Dear colleague,

For your Au(111) electrode in sulfate solution, two constants of each surface phase and one capacitance fix the potential at which the reconstruction lifts. Let $r$ label the reconstructed phase and $1$ the unreconstructed $1\times1$ phase. The result is

$$E^*=\frac{E_r+E_1}{2}+\frac{\gamma_1^0-\gamma_r^0}{C\,(E_r-E_1)},\qquad \sigma_1-\sigma_r=C\,(E_r-E_1).$$

I derive it twice below, first at controlled potential and then at controlled charge.

## Conventions and model

The potential $E$ is that of the metal against a reference electrode in the same solution. The surface free energy $\gamma$ is an excess per unit area, taken at fixed temperature, pressure, solution composition and elastic strain. The two phases may hold different numbers of gold atoms per area, and atoms are exchanged with the bulk crystal at its chemical potential.

The charge density $\sigma$ is the total charge supplied to the metal through the circuit per unit area, positive for a deficit of electrons. Sulfate may adsorb, provided that it stays in equilibrium with the solution and that no current is lost to a continuing electrode reaction. Phase $i$ has zero total charge at $E_i$, where its surface free energy is $\gamma_i^0$.

The model gives both phases the same constant capacitance per area, $C>0$:

$$\sigma_i=C\,(E-E_i).$$

I write $\Delta=E_r-E_1$ and $G=\gamma_1^0-\gamma_r^0$, and take $\Delta>0$. Note that $G$ compares two uncharged surfaces, each at its own potential of zero charge.

## First derivation: crossing curves at fixed potential

At fixed temperature, pressure, composition and strain, the Lippmann equation reads $d\gamma_i=-\sigma_i\,dE$. Integrating from $E_i$ gives

$$\gamma_i(E)=\gamma_i^0-\int_{E_i}^{E}C\,(E'-E_i)\,dE'=\gamma_i^0-\frac{C}{2}(E-E_i)^2 .$$

Each phase thus has a downward parabola with its top at $E_i$. At fixed potential the phase with the lower $\gamma$ is stable, so we need the difference

$$\gamma_1-\gamma_r=G-\frac{C}{2}\left[(E-E_1)^2-(E-E_r)^2\right].$$

The bracket is a difference of squares. Its factors are $(E-E_1)-(E-E_r)=\Delta$ and $(E-E_1)+(E-E_r)=2E-E_r-E_1$. Therefore

$$\gamma_1-\gamma_r=G-C\Delta\left(E-\frac{E_r+E_1}{2}\right).$$

The quadratic terms have cancelled because the capacitances are equal, and a straight line remains. It has one zero,

$$E^*=\frac{E_r+E_1}{2}+\frac{G}{C\Delta},$$

which is the stated transition potential. In terms of it, the difference is

$$\gamma_1-\gamma_r=-C\Delta\,(E-E^*).$$

Since $C\Delta>0$, the reconstructed phase is stable below $E^*$ and the $1\times1$ phase above it. Raising the potential through $E^*$ lifts the reconstruction.

The charge follows from the slopes of the two parabolas:

$$\sigma_1-\sigma_r=-\frac{d(\gamma_1-\gamma_r)}{dE}=C\Delta .$$

The jump on lifting is positive: electrons leave the metal through the circuit.

## Second derivation: two phases sharing a fixed charge

Now disconnect the potential control and prescribe the mean charge density $q$. Let a fraction $\theta$ of the area be $1\times1$ and the rest reconstructed. The potential is no longer an input; it has to come out of the energy balance.

Bringing charge $d\sigma$ per area from the reference electrode to the metal costs work $E\,d\sigma$. For phase $i$ the capacitor law gives $E=E_i+\sigma/C$, so charging the surface from zero leads to the free energy

$$f_i(\sigma)=\gamma_i^0+\int_0^{\sigma}\left(E_i+\frac{\sigma'}{C}\right)d\sigma'=\gamma_i^0+E_i\sigma+\frac{\sigma^2}{2C}.$$

With no energy assigned to the domain boundaries, the mixed surface has

$$F=(1-\theta)f_r(\sigma_r)+\theta f_1(\sigma_1),\qquad q=(1-\theta)\sigma_r+\theta\sigma_1 .$$

**Step 1: share the charge.** At fixed $\theta$ and $q$, a transfer of charge between the domains obeys $\theta\,d\sigma_1=-(1-\theta)\,d\sigma_r$. The energy is stationary when $f_r'(\sigma_r)=f_1'(\sigma_1)$, that is,

$$E_r+\frac{\sigma_r}{C}=E_1+\frac{\sigma_1}{C}.$$

This is a minimum, because $f_i''=1/C>0$. Rearranged, it gives $\sigma_1-\sigma_r=C\Delta$, which is the charge jump. Together with the fixed mean,

$$\sigma_r=q-\theta C\Delta,\qquad \sigma_1=q+(1-\theta)C\Delta .$$

**Step 2: insert the charges.** The terms linear in $\sigma$ contribute

$$(1-\theta)E_r\sigma_r+\theta E_1\sigma_1=qE_r-q\theta\Delta-\theta(1-\theta)C\Delta^2 .$$

The mean square charge is $q^2+\theta(1-\theta)C^2\Delta^2$, so the quadratic terms contribute $q^2/2C+\theta(1-\theta)C\Delta^2/2$. The sum is

$$F(\theta,q)=\gamma_r^0+\theta G+qE_r-q\theta\Delta+\frac{q^2}{2C}-\frac{\theta(1-\theta)}{2}C\Delta^2 .$$

**Step 3: choose the area fraction.** The derivative with respect to $\theta$ is

$$\frac{\partial F}{\partial\theta}=G-q\Delta-\frac{1-2\theta}{2}C\Delta^2 ,$$

and it vanishes at

$$\theta^*=\frac12+\frac{q\Delta-G}{C\Delta^2}.$$

The second derivative is $C\Delta^2>0$, so this is a minimum. It lies between 0 and 1 when

$$\frac{G}{\Delta}-\frac{C\Delta}{2}<q<\frac{G}{\Delta}+\frac{C\Delta}{2}.$$

Below this interval $\partial F/\partial\theta$ is positive for every $\theta$ from 0 to 1, and the surface is fully reconstructed. Above it the derivative is negative, and the surface is fully $1\times1$.

**Step 4: read off the potential.** The potential is the work per added charge. Because $F$ is stationary in $\theta$, it equals the derivative at fixed $\theta$:

$$E=\frac{\partial F}{\partial q}=E_r-\theta^*\Delta+\frac{q}{C}=E_r-\frac{\Delta}{2}+\frac{G}{C\Delta}=\frac{E_r+E_1}{2}+\frac{G}{C\Delta}.$$

The charge $q$ has dropped out. Throughout coexistence the electrode stays at one potential, the same $E^*$ as before. The length of this plateau on the charge axis is $C\Delta$, the same jump as before.

## A worked example

The following parameters are assumed for a model electrode, so the results belong to the model:

| Quantity | Assumed value |
|---|---|
| $C$ | 30 µF/cm² |
| $E_r$ | 0.32 V |
| $E_1$ | 0.23 V |
| $G$ | 3 mJ/m² |

The midpoint of the two potentials of zero charge is 0.275 V, and the energy term adds 0.111 V. The transition therefore lies at $E^*=$ 0.386 V.

At that potential the reconstructed phase carries 1.98 µC/cm² and the $1\times1$ phase 4.68 µC/cm². The jump is 2.70 µC/cm², or 0.169 electrons per nm².

The two free-energy curves cross at $E^*$, with the reconstructed phase lower to the left and the $1\times1$ phase lower to the right. They are plotted against the electrode potential, relative to $\gamma_r^0$, with $C$, $E_r$, $E_1$ and $G$ fixed at the values in the table. At the crossing the $1\times1$ curve falls more steeply, which is the positive charge jump.

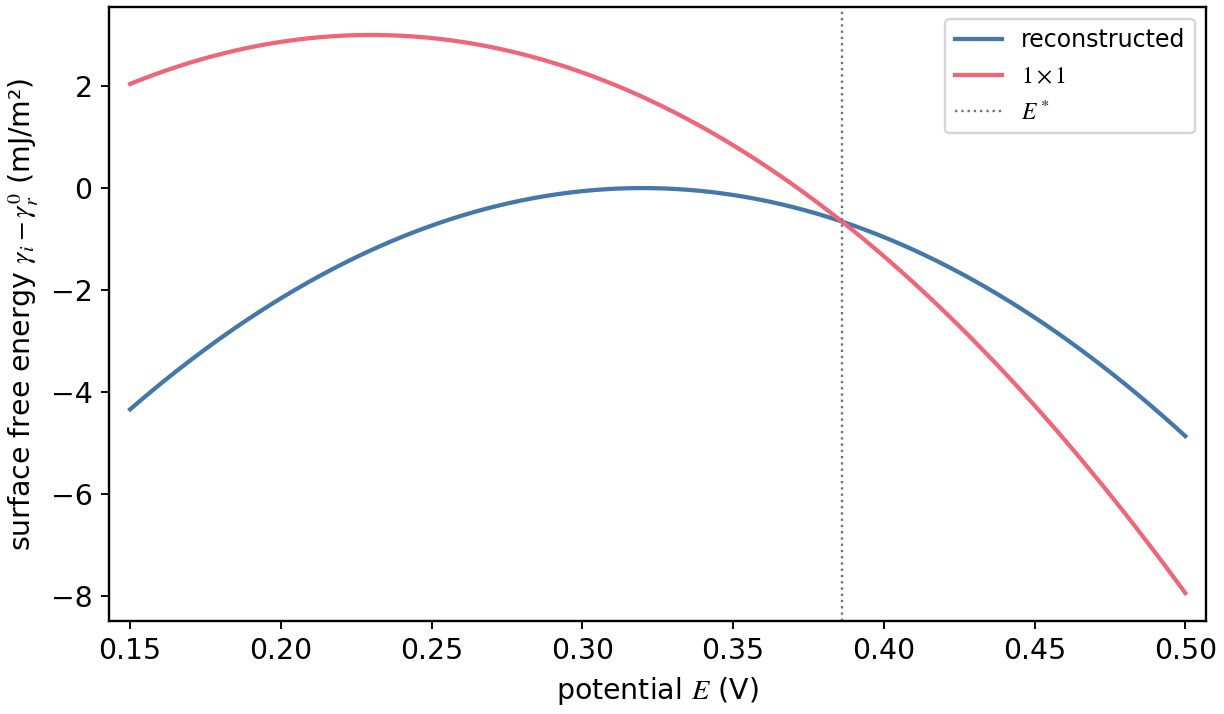

If you instead hold the mean charge at 4 µC/cm², which lies between these two charges, the second derivation gives a $1\times1$ area fraction of 0.747.

## What this means for your readings

Suppose you have measured $E_r$, $E_1$, $E^*$ and the jump $Q=C\Delta$. The result can be inverted to

$$G=Q\left(E^*-\frac{E_r+E_1}{2}\right),$$

so the energy difference follows without a separate value of $C$.

In the other direction, an error of 1 mJ/m² in $G$ moves the predicted $E^*$ by 37.0 mV in the example. For small errors in the potentials of zero charge, at fixed $C$ and $G$,

$$\frac{\partial E^*}{\partial E_r}=\frac12-\frac{G}{C\Delta^2},\qquad \frac{\partial E^*}{\partial E_1}=\frac12+\frac{G}{C\Delta^2}.$$

In the example these are −0.735 and 1.73. The first is negative: a higher $E_r$ lowers the transition potential, because it widens $\Delta$ and so shrinks the energy term by more than it raises the midpoint. The two derivatives add up to 1, as they must, since a change of reference electrode shifts all three potentials together.

## What each route assumes

**Both routes** take the linear law $\sigma_i=C(E-E_i)$ with one common $C$, from each potential of zero charge to $E^*$. Both assume equilibrium with the bulk metal and the solution, and $\Delta>0$. Neither contains a rate, so $E^*$ is an equilibrium potential and carries no information about how quickly the surface transforms.

If the capacitances differ, the charge jump at the crossing becomes

$$\sigma_1-\sigma_r=C_1(E^*-E_1)-C_r(E^*-E_r),$$

which depends on $E^*$ itself, and the crossing condition acquires a term quadratic in $E$.

**The first route** assumes a controlled potential and uses the Lippmann equation. It compares two uniform surfaces, so it needs no statement about domains or their boundaries.

**The second route** assumes a controlled total charge and uses the work of charging. It needs domains that exchange charge freely, reach a common potential and contribute to the energy in proportion to their areas, with no boundary energy. In return it describes the mixed surface: the fraction $\theta^*$ grows linearly with the supplied charge, while the potential stays at $E^*$.